# The gas column that maximises a fast H beam on GaAs

## Geometry, cross sections and the claim

I send H$^+$ ions of one speed $v$ along the $x$ axis through a gas cell that extends from $x=0$ to $x=L$. An ion that captures an electron from a gas molecule flies on as a fast H atom with the same speed and direction, and a GaAs surface behind the cell receives the atoms that get through. I want the amount of gas that delivers the most atoms per incident ion. I take the space between cell and surface to be free of gas and I count particles as they arrive, so no property of GaAs enters the optimum.

With $n(x)$ the number density of the gas, I measure the amount of gas by the column

$$s(x)=\int_0^x n(x')\,dx' .$$

For a uniform cell the column at the exit is $nL$. I write $s$ both for the running column and for its exit value. A cross section times a column is a pure number.

Three constant cross sections describe the collisions.

- $q$ is the cross section for converting an ion into a fast atom that stays in the beam.
- $a$ is the total cross section for losing an ion from the ion beam. It includes the conversion, so $0<q\le a$. The remainder $a-q$ removes the ion without giving a fast atom in the beam.
- $b>0$ is the cross section for losing a fast atom from the beam, whether by deflection or by reionisation.

A removed particle does not come back. In particular, a reionised atom counts as lost and does not rejoin the ion beam.

I call $f(s)$ the number of surviving ions and $Y(s)$ the number of fast atoms, both per incident ion. The claim is that for $a\ne b$ the yield $Y$ has a single maximum, at

$$s_*=(nL)_*=\frac{\ln(a/b)}{a-b}, \tag{1}$$

and that its height is

$$Y_*=\frac{q}{a}\left(\frac{b}{a}\right)^{b/(a-b)}. \tag{2}$$

For $a=b$ the corresponding values are $s_*=1/a$ and $Y_*=q/(ae)$, with $e$ the base of natural logarithms.

In the first route I solve transport equations for the fluxes and find the peak by differentiation. In the second I count the collision histories of one particle and find the peak from an inequality. Neither route uses a result of the other.

## Route 1: transport equations for the fluxes

### Balance on a slab

Let $\Gamma_i(x,t)$ and $\Gamma_n(x,t)$ be the fluxes of ions and fast atoms. Their number densities are $\Gamma_i/v$ and $\Gamma_n/v$. My premise is a local rate law: the number of collisions of each kind per unit volume and time is the product of the gas density, the cross section and the local flux. The content of a thin slab changes by inflow minus outflow, plus creation, minus removal. This gives

$$\frac1v\frac{\partial\Gamma_i}{\partial t}+\frac{\partial\Gamma_i}{\partial x}=-na\,\Gamma_i ,$$

$$\frac1v\frac{\partial\Gamma_n}{\partial t}+\frac{\partial\Gamma_n}{\partial x}=nq\,\Gamma_i-nb\,\Gamma_n .$$

At the entrance I prescribe $\Gamma_i(0,t)=\Gamma_0(t)$ and $\Gamma_n(0,t)=0$. The function $\Gamma_0(t)$ is arbitrary, so the source may be pulsed, provided the ions have the speed $v$ whenever it is on.

I change variables from $(x,t)$ to $(x,\tau)$, where $\tau=t-x/v$ is the time at which the particle entered the cell. The operator on the left of both equations becomes $\partial/\partial x$ at fixed $\tau$. The equations are linear and their coefficients do not contain $\tau$, so I can write

$$\Gamma_i=\Gamma_0(\tau)\,f(s),\qquad \Gamma_n=\Gamma_0(\tau)\,Y(s).$$

Since $ds/dx=n$, the density cancels from both sides. With a prime for $d/ds$,

$$f'=-af,\qquad Y'=qf-bY,\qquad f(0)=1,\quad Y(0)=0. \tag{3}$$

Two consequences follow before I solve anything. Cells with different density profiles but the same column give the same yield. Also, the atom pulse at the exit is a delayed and scaled copy of the ion pulse at the entrance, so the best column does not depend on the pulse shape or the duty factor.

### Integration

The first of equations (3) gives $f=e^{-as}$. I insert this in the second and multiply by the integrating factor $e^{bs}$:

$$\left(e^{bs}Y\right)'=q\,e^{-(a-b)s}.$$

For $a\ne b$, integration from $0$ to $s$ with $Y(0)=0$ gives

$$e^{bs}Y=\frac{q}{a-b}\left(1-e^{-(a-b)s}\right),$$

and therefore

$$Y(s)=\frac{q}{a-b}\left(e^{-bs}-e^{-as}\right). \tag{4}$$

The bracket has the sign of $a-b$ for $s>0$, so the yield is positive for either ordering of the cross sections. It starts from zero with slope $q$ and tends to zero as $s\to\infty$.

### Position of the peak

Differentiating (4),

$$Y'=\frac{q}{a-b}\left(a\,e^{-as}-b\,e^{-bs}\right).$$

This vanishes when $a\,e^{-as}=b\,e^{-bs}$, that is, when $e^{(a-b)s}=a/b$. The logarithm of this condition is (1). To see that the point is the global maximum, I use $a/b=e^{(a-b)s_*}$ to rewrite the slope as

$$Y'=qb\,e^{-as}\;\frac{e^{(a-b)s_*}-e^{(a-b)s}}{a-b}.$$

The function $e^{(a-b)s}/(a-b)$ increases with $s$ whichever sign $a-b$ has, because its derivative is $e^{(a-b)s}$. Hence $Y'$ has the sign of $s_*-s$. The yield rises at every column below $s_*$ and falls at every column above it.

### Height of the peak

At the peak, (3) says that creation and loss of atoms balance:

$$q\,f(s_*)=b\,Y_* . \tag{5}$$

The surviving ion fraction there is

$$f(s_*)=e^{-as_*}=\left(\frac ba\right)^{a/(a-b)}.$$

I split the exponent as $a/(a-b)=1+b/(a-b)$ and obtain

$$Y_*=\frac qb\cdot\frac ba\left(\frac ba\right)^{b/(a-b)}=\frac qa\left(\frac ba\right)^{b/(a-b)},$$

which is (2).

For $a=b$ the equation with the integrating factor reads $(e^{as}Y)'=q$, so $Y=qs\,e^{-as}$. The slope $q(1-as)e^{-as}$ changes sign at $s=1/a$, where the yield is $q/(ae)$. These values are also the limits of (1) and (2) as $b\to a$.

### Curvature and particle budget

Differentiating the second of equations (3) and eliminating $f$ gives

$$Y''+(a+b)\,Y'+ab\,Y=0 .$$

At the peak $Y'=0$, so $Y''=-ab\,Y_*$. The Taylor expansion about the optimum is therefore

$$\frac{Y}{Y_*}=1-\frac{ab}{2}\,(s-s_*)^2+O\!\left((s-s_*)^3\right).$$

To account for every incident particle, I define the fraction $W_i$ removed as ions and the fraction $W_n$ removed as atoms:

$$W_i=(a-q)\int_0^s f\,ds'=\left(1-\frac qa\right)\left(1-e^{-as}\right),$$

$$W_n=b\int_0^s Y\,ds'=\frac qa\left(1-e^{-as}\right)-Y .$$

The second line follows from integrating $bY=qf-Y'$. Adding the four fractions gives $f+Y+W_i+W_n=1$ at every column.

## Route 2: counting the histories of one particle

### How many molecules the particle meets

I now follow a single projectile along a straight line through molecules that stand still during its passage. I attach to each molecule a disc of area $\sigma$, perpendicular to the beam, and call it an encounter when the line passes through a disc. The area is a bookkeeping choice, subject to $\sigma>\max(a,b)$, and it has to cancel from the yield.

Let the cell have transverse area $A$ and contain $M$ molecules, so that $s=M/A$. I assume that the molecules are placed independently of one another and uniformly across the transverse plane. Each disc then covers the line with probability $\sigma/A$, and the probability of $k$ encounters is binomial:

$$p_k=\binom Mk\left(\frac{\sigma s}{M}\right)^k\left(1-\frac{\sigma s}{M}\right)^{M-k}.$$

I let $M$ and $A$ grow at fixed $s$ and $k$. Then $\binom Mk/M^k\to1/k!$ and the last factor tends to $e^{-\sigma s}$, which leaves the Poisson distribution

$$p_k=e^{-\sigma s}\,\frac{(\sigma s)^k}{k!}. \tag{6}$$

### What happens in an encounter

The point at which the line crosses a disc is uniformly distributed over that disc and independent of the other crossings. I assign the outcomes to parts of the disc whose areas are the cross sections. An arriving ion is then converted with probability $q/\sigma$, removed with probability $(a-q)/\sigma$, and left unchanged with probability

$$\alpha=1-\frac a\sigma .$$

An arriving atom is removed with probability $b/\sigma$ and left unchanged with probability

$$\beta=1-\frac b\sigma .$$

### Sum over histories

Suppose the line crosses $k$ discs, which I number in the order of crossing. To leave as a fast atom, the projectile has to pass some number $j-1$ of them unchanged as an ion, be converted at disc $j$, and pass the remaining $k-j$ unchanged as an atom. Because removal is final, there is no other successful history. Histories with different $j$ exclude one another, so their probabilities add:

$$P_k=\frac q\sigma\sum_{j=1}^{k}\alpha^{\,j-1}\beta^{\,k-j},\qquad P_0=0 .$$

When I multiply the sum by $\beta-\alpha$, the intermediate terms cancel in pairs and $\beta^k-\alpha^k$ remains. Since $\beta-\alpha=(a-b)/\sigma$, for $a\ne b$

$$P_k=\frac{q}{a-b}\left(\beta^k-\alpha^k\right).$$

The yield is the average of $P_k$ over the number of encounters. In terms of the generating function $G(\zeta)=\sum_k p_k\zeta^k$,

$$Y=\sum_{k=0}^\infty p_kP_k=\frac{q}{a-b}\left[G(\beta)-G(\alpha)\right]. \tag{7}$$

The projectile remains an ion if it passes all $k$ discs unchanged, so in the same way $f=G(\alpha)$.

For the distribution (6) the exponential series gives $G(\zeta)=e^{-\sigma s(1-\zeta)}$. Thus $G(\alpha)=e^{-as}$ and $G(\beta)=e^{-bs}$, and

$$Y=\frac{q}{a-b}\left(e^{-bs}-e^{-as}\right). \tag{8}$$

The disc area has cancelled, as required.

### The maximum from an inequality

I first take $a>b$ and define

$$w=\frac ba,\qquad z=e^{-(a-b)s}.$$

Both lie between $0$ and $1$, and $z$ takes each value in that interval once as $s$ runs over the positive axis. Because $w/(1-w)=b/(a-b)$, I have $e^{-bs}=z^{w/(1-w)}$, and (8) becomes

$$Y=\frac qa\;\frac{z^{w/(1-w)}\,(1-z)}{1-w}. \tag{9}$$

The weighted inequality of the arithmetic and geometric means states that for positive $X_1$, $X_2$ and $0<w<1$,

$$X_1^{\,w}X_2^{\,1-w}\le wX_1+(1-w)X_2 ,$$

with equality when $X_1=X_2$ and strict inequality otherwise. I choose $X_1=z/w$ and $X_2=(1-z)/(1-w)$. The right side is then $z+(1-z)=1$, whatever the column:

$$\left(\frac zw\right)^{w}\left(\frac{1-z}{1-w}\right)^{1-w}\le1 .$$

Raising both sides to the positive power $1/(1-w)$ and multiplying by $w^{w/(1-w)}$ gives

$$\frac{z^{w/(1-w)}\,(1-z)}{1-w}\le w^{w/(1-w)} .$$

The left side is the factor that appears in (9). Hence at every column

$$Y\le\frac qa\,w^{w/(1-w)}=\frac qa\left(\frac ba\right)^{b/(a-b)}. \tag{10}$$

Equality requires $z/w=(1-z)/(1-w)$, which means $z=w$, or $e^{-(a-b)s}=b/a$. The bound is therefore reached at one column, the one in (1), and its value is (2).

For $b>a$ I use the fact that expression (8) is unchanged when $a$ and $b$ are exchanged at fixed $q$. The inequality made no use of $q\le a$, so it applies with the two exchanged. The best column becomes $\ln(b/a)/(b-a)$, which equals (1). The bound becomes

$$\frac qb\left(\frac ab\right)^{a/(b-a)}=\frac qb\left(\frac ba\right)^{1+b/(a-b)}=\frac qa\left(\frac ba\right)^{b/(a-b)},$$

which equals (2).

For $a=b$ the $k$ histories have equal probability, so $P_k=(q/\sigma)\,k\,\alpha^{k-1}$. The average over (6) is $qs\,e^{-as}$. The inequality $y\le e^{y-1}$, which is an equality at $y=1$ and strict elsewhere, gives with $y=as$ the bound $Y\le q/(ae)$, reached at $s=1/a$.

## Consequences and a model neutraliser

The two routes agree on the whole curve, (4) and (8), and on its maximum. The best column can be written as

$$s_*=\int_0^1\frac{d\xi}{b+\xi\,(a-b)} .$$

The integrand lies between $1/a$ and $1/b$, and so does $s_*$. At fixed $a$ and $b$ the conversion cross section scales the height of the curve and leaves the position of the peak unchanged.

The height can be written as $Y_*=(q/a)\,e^{-bs_*}$. The first factor is the fraction of ion losses that are conversions. The second is less than one for $b>0$, so the peak yield is below $q/a$. By (5), the ratio of ions to atoms leaving the cell at the optimum is $b/q$.

For numbers I take a model gas with assumed cross sections $q$ = 8.0 × 10⁻¹⁶ cm², $a$ = 1.0 × 10⁻¹⁵ cm² and $b$ = 2.0 × 10⁻¹⁶ cm². All values that follow belong to this model. The cell is uniform, has length $L$ = 10 cm, and holds an ideal gas at $T$ = 300 K, so its pressure is $p=sk_BT/L$, with $k_B$ the Boltzmann constant.

The fraction of incident particles in each of the four groups $Y$, $f$, $W_i$ and $W_n$ is plotted against the column $s$ for these cross sections, with $s_*$ and $Y_*$ from (1) and (2) marked. The yield rises steeply while the ions are being used up, and it falls more slowly beyond $s_*$ because $b$ is only 0.20 times $a$. At large columns $W_i$ levels off at $1-q/a$ = 0.20, and further gas mainly moves particles from $Y$ to $W_n$.

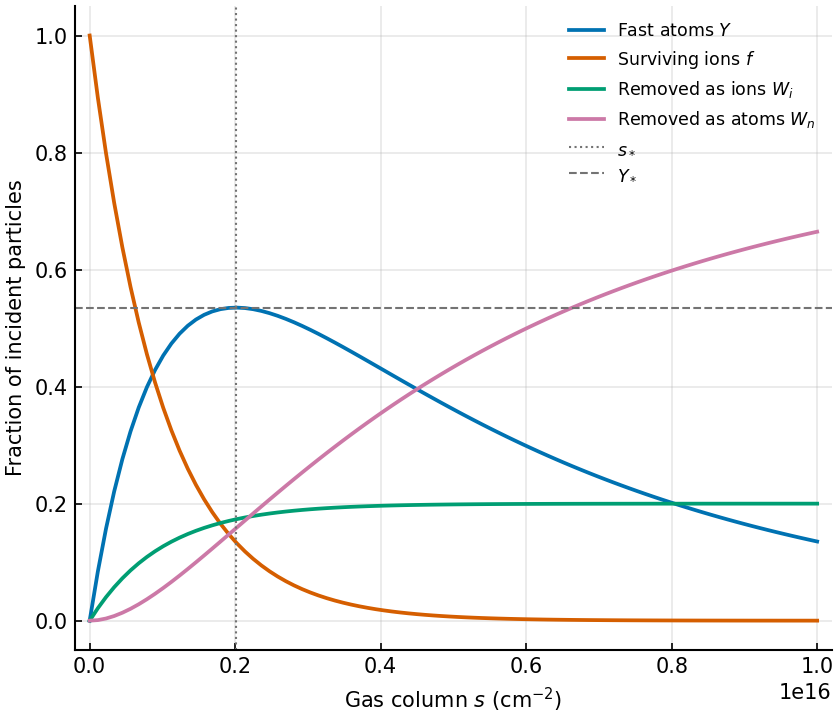

Equation (1) gives $s_*$ = 2.01 × 10¹⁵ cm⁻², which corresponds to a density of 2.01 × 10¹⁴ cm⁻³ and a pressure of 0.833 Pa. Equation (2) gives $Y_*$ = 0.535. Of all incident particles, a fraction 0.134 leaves as ions, 0.173 is removed as ions and 0.158 is removed as atoms. On either side of the optimum the values are as follows.

| $s/s_*$ | Pressure (Pa) | Ions $f$ | Atoms $Y$ | $Y/Y_*$ |
|---|---|---|---|---|
| 1/4 | 0.208 | 0.605 | 0.300 | 0.560 |
| 1/2 | 0.417 | 0.366 | 0.452 | 0.845 |
| 1 | 0.833 | 0.134 | 0.535 | 1 |
| 2 | 1.67 | 0.0179 | 0.429 | 0.802 |
| 4 | 3.33 | 3.20 × 10⁻⁴ | 0.200 | 0.373 |

Solving (4) numerically, I find that the yield stays above 0.9 of its peak for $s/s_*$ between 0.583 and 1.63.

Let the source deliver an ion current density of 1 mA/cm² while it is on, with a duty factor of 0.5. Dividing by the elementary charge gives $\Gamma_0$ = 6.24 × 10¹⁵ cm⁻² s⁻¹ during a pulse. At the optimum the GaAs surface receives a time-averaged atom flux of 1.67 × 10¹⁵ cm⁻² s⁻¹. At that average rate an incident dose of 1.0 × 10¹⁷ cm⁻² takes 59.9 s.

The exit beam at this setting carries $b/q$ = 0.25 ions per atom. If I require at most $\varepsilon$ ions per atom at the exit, I need the ratio

$$\frac Yf=\frac{q}{a-b}\left(e^{(a-b)s}-1\right),$$

which increases with $s$. For $a>b$ the requirement is met at and above the column

$$s_\varepsilon=\frac{1}{a-b}\,\ln\!\left(1+\frac{a-b}{q\,\varepsilon}\right).$$

When $\varepsilon<b/q$ this column lies beyond the peak, where the yield falls with $s$, so $s_\varepsilon$ is the best permitted choice. For $\varepsilon$ = 0.01 the model needs 2.87 times the optimum column, and the yield drops to 0.312.

## What each route assumes

### Premises common to both

Both routes start from a beam of ions with no atoms in it. Particles that remain in the beam keep one speed and one direction, so that $q$, $a$ and $b$ are the same throughout the cell. The beam does not alter the gas, and beam particles do not act on one another, which makes the yield independent of the current. Removal is final, and every atom that leaves the cell in the beam reaches the surface.

Both also need $b>0$. With $b=0$ the yield is $(q/a)(1-e^{-as})$, which rises towards $q/a$ and has no maximum at a finite column.

### Premises of Route 1

Route 1 treats the fluxes as differentiable functions and assumes the local rate law, with a prescribed density $n(x)$ that is constant in time. It makes no statement about the positions of individual molecules. It uses the common speed a second time, in giving ions and atoms the same variable $\tau$, and this is what preserves the pulse shape.

The finality of removal enters as the absence of a term in $Y$ from the ion equation. To find what depends on this, I let a part $c$ of the cross section $b$ return atoms to the ion beam with unchanged speed and direction, where $0<c\le b$. The ion equation becomes $f'=-af+cY$, and eliminating $f$ gives

$$Y''+(a+b)\,Y'+(ab-qc)\,Y=0,\qquad Y(0)=0,\quad Y'(0)=q .$$

The solution is

$$Y=q\,\frac{e^{-\lambda_-s}-e^{-\lambda_+s}}{\lambda_+-\lambda_-},\qquad \lambda_\pm=\frac{a+b}{2}\pm\sqrt{\frac{(a-b)^2}{4}+qc}\;.$$

This has the form of (4). As long as $\lambda_+\lambda_-=ab-qc$ is positive, (1) and (2) hold with $a$ replaced by $\lambda_+$ and $b$ by $\lambda_-$. With an assumed $c$ = 1.0 × 10⁻¹⁶ cm², the model's optimum moves up to 2.34 × 10¹⁵ cm⁻² and its peak yield rises to 0.567. If $q=a$ and $c=b$, no particle leaves the beam and $\lambda_-=0$. The yield then rises monotonically towards $a/(a+b)$, so a peak at a finite column requires some loss from the beam as a whole.

### Premises of Route 2

Route 2 needs no flux field and no differential equation, and the times of the encounters do not appear in it. It assumes that the molecules are placed independently in a cell much wider than a disc, that the outcomes of successive encounters are independent given the charge state, and that every projectile faces the same column. The finality of removal enters in the list of histories, each of which contains a single conversion.

The assumption about placement is used in (6), whereas (7) holds for any distribution of the number of encounters. I can therefore drop the premise of a common column. Let $s$ vary from one projectile to the next, with an assumed exponential distribution of mean $\bar s$. Averaging $e^{-\sigma s(1-\zeta)}$ over it gives

$$G(\zeta)=\frac{1}{1+\sigma\bar s\,(1-\zeta)},$$

and (7) becomes

$$\bar Y=\frac{q\,\bar s}{(1+a\bar s)(1+b\bar s)}=\frac{q}{a+b+ab\,\bar s+1/\bar s}.$$

The inequality of the means gives $ab\,\bar s+1/\bar s\ge2\sqrt{ab}$, with equality at $\bar s=1/\sqrt{ab}$. The peak yield is then $q/(\sqrt a+\sqrt b)^2$. For the model cross sections it is 0.382, at a mean column of 2.24 × 10¹⁵ cm⁻², and it is lower than $Y_*$. No other distribution of columns can exceed $Y_*$ either, because the bound (10) holds for each column and hence for any average over columns.

### How the two sets of premises are related

In the example with a varying column, the mean ion fraction is $G(\alpha)=1/(1+a\bar s)$. Route 1, applied to the mean flux with the mean column, would give $e^{-a\bar s}$. The local rate law thus holds for each column separately and fails for the averaged quantities.

Within the picture of discs with independent outcomes, the connection can be proved in both directions. Poisson statistics give $f=e^{-as}$ and the yield (8), and these satisfy the rate equations (3). Conversely, suppose that one distribution $p_k$ reproduces the rate law for every ion-loss cross section between $0$ and $\sigma$. Then $G(1-a/\sigma)=e^{-as}$ on that interval, so $G(\zeta)=e^{-\sigma s(1-\zeta)}$ for $0<\zeta<1$. Two power series that agree on an interval have the same coefficients, and $p_k$ is therefore the distribution (6). In this picture the local rate law of Route 1, required for all such cross sections, is equivalent to the Poisson statistics of Route 2.